\section*{Reading a plasma from the way it is swept out}

\textbf{Lecturer:} Take a model silicon p-i-n diode. Its p$^+$ contact is at $x=0$, its n$^+$ contact at $x=W=100\ \mu$m, and the base between them has a donor density $N$. At $t=0$ a uniform plasma with $n$ electrons and $n$ holes per volume fills the base. From then on a constant reverse current density $J=100$ A/cm$^2$ flows, counted as a positive magnitude. The plasma recedes from both contacts. Here $x_p$ is the distance of its left front from the p$^+$ contact, and $y_n$ that of its right front from the n$^+$ contact. The readings are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
$t$ (ns) & $x_p$ ($\mu$m) & $y_n$ ($\mu$m)\\
\hline
40 & 19 & 6\\
80 & 37 & 13\\
120 & 56 & 19
\end{tabular}
\end{center}

Each position has an independent standard uncertainty $\sigma_x=0.5\ \mu$m. The current scale has a relative standard uncertainty $r_J$ of 1 per cent. Times and $W$ are taken as free of error. Find $n$ and $b=\mu_n/\mu_p$, the ratio of the electron and hole mobilities.

\textbf{Student:} Holes leave through the p$^+$ contact. Shouldn't the front there move at a speed set by $\mu_p$?

\textbf{Lecturer:} Ask which carriers are missing behind the front. The premises are one dimension, sharp fronts, constant mobilities in the plasma, and no diffusion, recombination or generation. We also drop $N$ against $n$ inside the plasma. The reverse field $E$, again a magnitude, pushes electrons towards n$^+$ and holes towards p$^+$. The p$^+$ contact supplies no electrons, so the left front is the trailing edge of the electron cloud and moves at $\mu_nE$. The n$^+$ contact supplies no holes, so the right front is the trailing edge of the hole cloud and moves at $\mu_pE$. With $q$ the elementary charge, the plasma current is $J=qn(\mu_n+\mu_p)E$. Eliminating $E$ gives
\begin{equation}
v_p=\frac{b}{b+1}\,\frac{J}{qn},\qquad
v_n=\frac{1}{b+1}\,\frac{J}{qn}.
\label{speeds}
\end{equation}

\textbf{Student:} Then I could skip the table and just time the disappearance of the plasma.

\textbf{Lecturer:} Try it. The fronts meet when $(v_p+v_n)t=W$, hence at
\begin{equation}
t_m=\frac{qnW}{J},\qquad x_m=\frac{bW}{b+1}.
\label{meet}
\end{equation}
The time contains no $b$. It gives $n$, while the mobility ratio needs a position or the two separate speeds. Inverting \eqref{speeds},
\begin{equation}
b=\frac{v_p}{v_n},\qquad n=\frac{J}{q(v_p+v_n)}.
\label{invert}
\end{equation}

\textbf{Student:} Which speed do I use? Each row of the table gives a different quotient.

\textbf{Lecturer:} Both fronts start at their contacts at $t=0$, so fit a line through the origin. Minimising $\sum_i(x_i-vt_i)^2$ gives
\begin{equation}
v=\frac{\sum_i t_ix_i}{\sum_i t_i^2},\qquad
\sigma_v=\frac{\sigma_x}{\sqrt{\sum_i t_i^2}}.
\label{fit}
\end{equation}
The second formula follows because reading $i$ enters $v$ with weight $t_i/\sum_j t_j^2$, and the squares of these weights add up to $1/\sum_j t_j^2$.

\textbf{Student:} I get $v_p=0.466\ \mu$m/ns and $v_n=0.159\ \mu$m/ns, each with an uncertainty of 0.0033 $\mu$m/ns. So $b=2.93$ and
\begin{equation}
n=9.99 \times 10^{15}\ \mathrm{cm^{-3}}.
\end{equation}
Since the two speeds have equal uncertainties, do $b$ and $n$ have equal relative ones?

\textbf{Lecturer:} Differentiate the logarithms of \eqref{invert}. For independent errors,
\begin{equation}
\left(\frac{\sigma_b}{b}\right)^2=\sigma_v^2\left(\frac1{v_p^2}+\frac1{v_n^2}\right),\qquad
\left(\frac{\sigma_n}{n}\right)^2=r_J^2+\frac{2\sigma_v^2}{(v_p+v_n)^2}.
\label{errors}
\end{equation}
The results are 2.2 per cent for $b$ and 1.3 per cent for $n$. The slower front contributes the larger part of $\sigma_b$, because its speed stands in the larger of the two terms. The current scale cancels from $b$ and enters $n$ in full.

\textbf{Student:} You forced the lines through the origin. Suppose the current really starts a little after my clock does.

\textbf{Lecturer:} Let the common delay be $t_0$, shorter than the first reading time. The positions are then $v(t_i-t_0)$, and the fit returns
\begin{equation}
v_{\rm fit}=v\left(1-t_0\frac{\sum_i t_i}{\sum_i t_i^2}\right).
\label{delay}
\end{equation}
Both speeds shrink by the same factor. Their ratio $b$ is untouched, whereas $n$ comes out too large. An assumed delay of 1 ns raises the inferred $n$ by 1.1 per cent.

\textbf{Student:} So $n$ might be wrong without my noticing.

\textbf{Lecturer:} I held back one made-up reading for that: the plasma vanishes at 161 ns, with a standard uncertainty of 2 ns. What does your fit predict?

\textbf{Student:} From \eqref{meet}, $t_m=W/(v_p+v_n)=160$ ns. Its uncertainty is $\sqrt2\,\sigma_v t_m/(v_p+v_n)=1.2$ ns. The difference from your reading is smaller than the combined standard uncertainty. The meeting point is $x_m=74.6\ \mu$m from the p$^+$ contact.

The left front's line is the steeper of the two, so the fronts meet nearer the n$^+$ contact. I have drawn both fitted lines up to $t_m$ for $J=100$ A/cm$^2$ and $W=100\ \mu$m, with all positions measured from the p$^+$ contact. The readings of each front lie close to its line through the starting point.

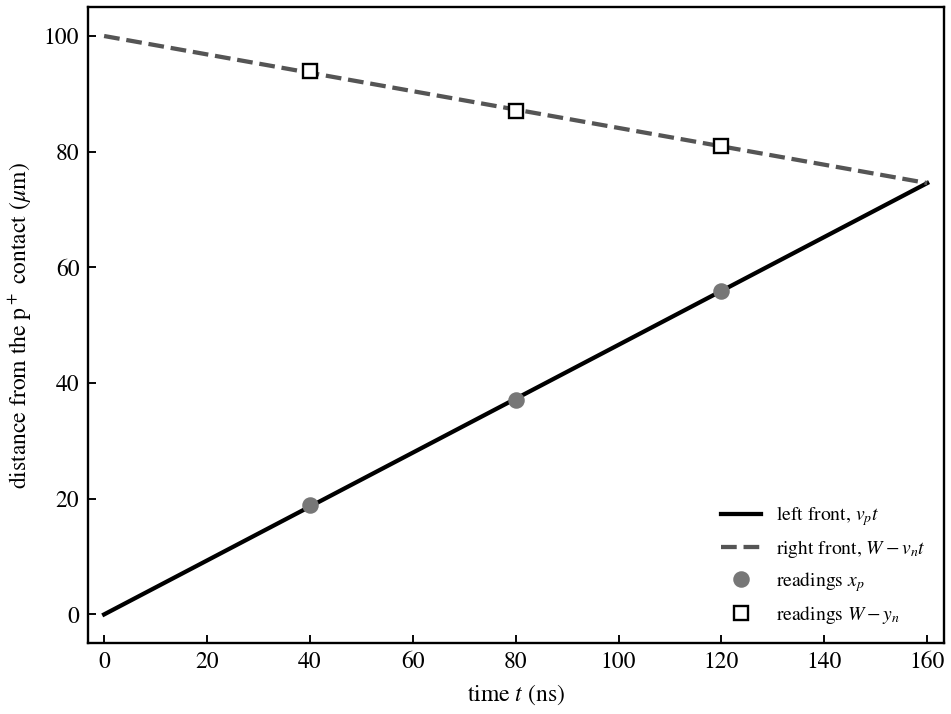

\textbf{Lecturer:} The held-back time therefore gives no reason to reject the fit. Now for the layer that the left front leaves behind. These further readings, also made for the exercise, are potential drops across that layer alone. The second run starts from the same plasma.

\begin{center}
\begin{tabular}{ccc}
current density (A/cm$^2$) & $t$ (ns) & drop (V)\\
\hline
100 & 80 & 175\\
200 & 40 & 242
\end{tabular}
\end{center}

Each drop has an independent standard uncertainty $\sigma_V=1$ V. Find $N$ and the saturated hole velocity $v_s$.

\textbf{Student:} Current and time both changed between the runs. How can I compare them?

\textbf{Lecturer:} Look at their product. By \eqref{speeds} the front stands at $x_p=v_pt$, which is proportional to $Jt$. The current doubled and the time halved, so the layer has the same width in both runs, $x_p=37.3\ \mu$m from the fitted speed.

\textbf{Student:} Then the layer holds donors, plus holes in transit. Is its charge density $\rho=qN+J/v_s$?

\textbf{Lecturer:} Nearly. Let the holes move at $v_s$ throughout the layer, and set the field at the plasma front to zero. The field magnitude is then $\rho(x_p-x)/\varepsilon$, with $\varepsilon$ the permittivity, and the drop is
\begin{equation}
V=\int_0^{x_p}\frac{\rho\,(x_p-x)}{\varepsilon}\,dx=\frac{\rho x_p^2}{2\varepsilon}.
\label{drop}
\end{equation}
As the front moves, the field at a fixed point grows. The displacement current density is $\rho v_p$, and the holes carry the remaining $J-\rho v_p$. Therefore
\begin{equation}
\rho=qN+\frac{J-\rho v_p}{v_s}
\quad\Longrightarrow\quad
\rho=\frac{qN+J/v_s}{1+v_p/v_s}.
\label{charge}
\end{equation}
Your expression is the limit $v_p/v_s\to0$.

\textbf{Student:} Does that denominator matter here?

\textbf{Lecturer:} In the first run the displacement current is 1.2 per cent of $J$. Keeping it costs two lines. Let $J$ and $v_p$ belong to the first run, so that the second has $2J$ and $2v_p$:
\begin{align}
\rho_1\left(1+\frac{v_p}{v_s}\right)&=qN+\frac{J}{v_s},\\
\rho_2\left(1+\frac{2v_p}{v_s}\right)&=qN+\frac{2J}{v_s}.
\end{align}
Subtracting the first line from the second isolates $v_s$. Subtracting the second from twice the first isolates $N$:
\begin{equation}
v_s=\frac{J-(2\rho_2-\rho_1)v_p}{\rho_2-\rho_1},\qquad
qN=2\rho_1-\rho_2-2(\rho_2-\rho_1)\frac{v_p}{v_s}.
\label{layer}
\end{equation}

\textbf{Student:} With the compiled static dielectric constant of silicon, 11.7 at 300 K (Ioffe Institute), equation \eqref{drop} gives $\rho_1=0.723\,\rho_2$. Then \eqref{layer} gives $v_s=98.0\ \mu$m/ns and
\begin{equation}
N=9.99 \times 10^{13}\ \mathrm{cm^{-3}}.
\end{equation}
That is 1.0 per cent of $n$, so dropping $N$ inside the plasma is at least consistent. But both results come from differences of the drops. Don't they amplify the voltage error?

\textbf{Lecturer:} They do, and we can say by how much. For the error estimate alone, drop the terms in $v_p$ from \eqref{layer} and insert \eqref{drop}:
\begin{equation}
v_s\simeq\frac{Jx_p^2}{2\varepsilon(V_2-V_1)},\qquad
N\simeq\frac{2\varepsilon(2V_1-V_2)}{qx_p^2}.
\end{equation}
The relative uncertainty of $x_p$ is $\sigma_v/v_p$, and $x_p$ enters squared. Hence
\begin{align}
\left(\frac{\sigma_{v_s}}{v_s}\right)^2&=r_J^2+\frac{4\sigma_v^2}{v_p^2}+\frac{2\sigma_V^2}{(V_2-V_1)^2},\\
\left(\frac{\sigma_N}{N}\right)^2&=\frac{4\sigma_v^2}{v_p^2}+\frac{5\sigma_V^2}{(2V_1-V_2)^2}.
\end{align}
The 5 is $2^2+1^2$, from the weights of $V_1$ and $V_2$. The uncertainties are 2.7 per cent for $v_s$ and 2.5 per cent for $N$. Differentiating the full formulas \eqref{layer} changes either estimate by no more than about a twentieth of itself.

\textbf{Student:} Which reading should I improve first to pin down $v_s$?

\textbf{Lecturer:} The drops. Their term is the largest of the three in $\sigma_{v_s}^2$.

\textbf{Student:} When I put $N$ and $v_s$ back into \eqref{charge} and \eqref{drop}, I recover both drops. Doesn't that confirm the model of the layer?

\textbf{Lecturer:} It confirms your algebra. Two readings fixed two unknowns, so nothing was left over to test the premises. A third run can do that. Start from the same plasma, use $3J$, and read the drop at one third of the first run's time. The product $Jt$ is unchanged, and so is $x_p$. With $u=v_p/v_s$ from the first run, each $V_k(1+ku)$ is a constant plus a term proportional to $k$, where $k=1,2,3$ labels the runs. Equal steps in $k$ therefore give
\begin{equation}
V_3=\frac{2(1+2u)V_2-(1+u)V_1}{1+3u}.
\label{third}
\end{equation}

\textbf{Student:} That is 308 V. Dropping $u$ from the error estimate leaves $2V_2-V_1$, so the uncertainty is $\sqrt5\,\sigma_V=2.2$ V.

\textbf{Lecturer:} A third drop that differs from this prediction by much more than the combined uncertainty of prediction and reading would count against the premises: a common width, a hole velocity saturated throughout the layer, or the same starting plasma. Until it is read, $b$ and $n$ rest on an overdetermined fit, while $N$ and $v_s$ rest on the layer model as well.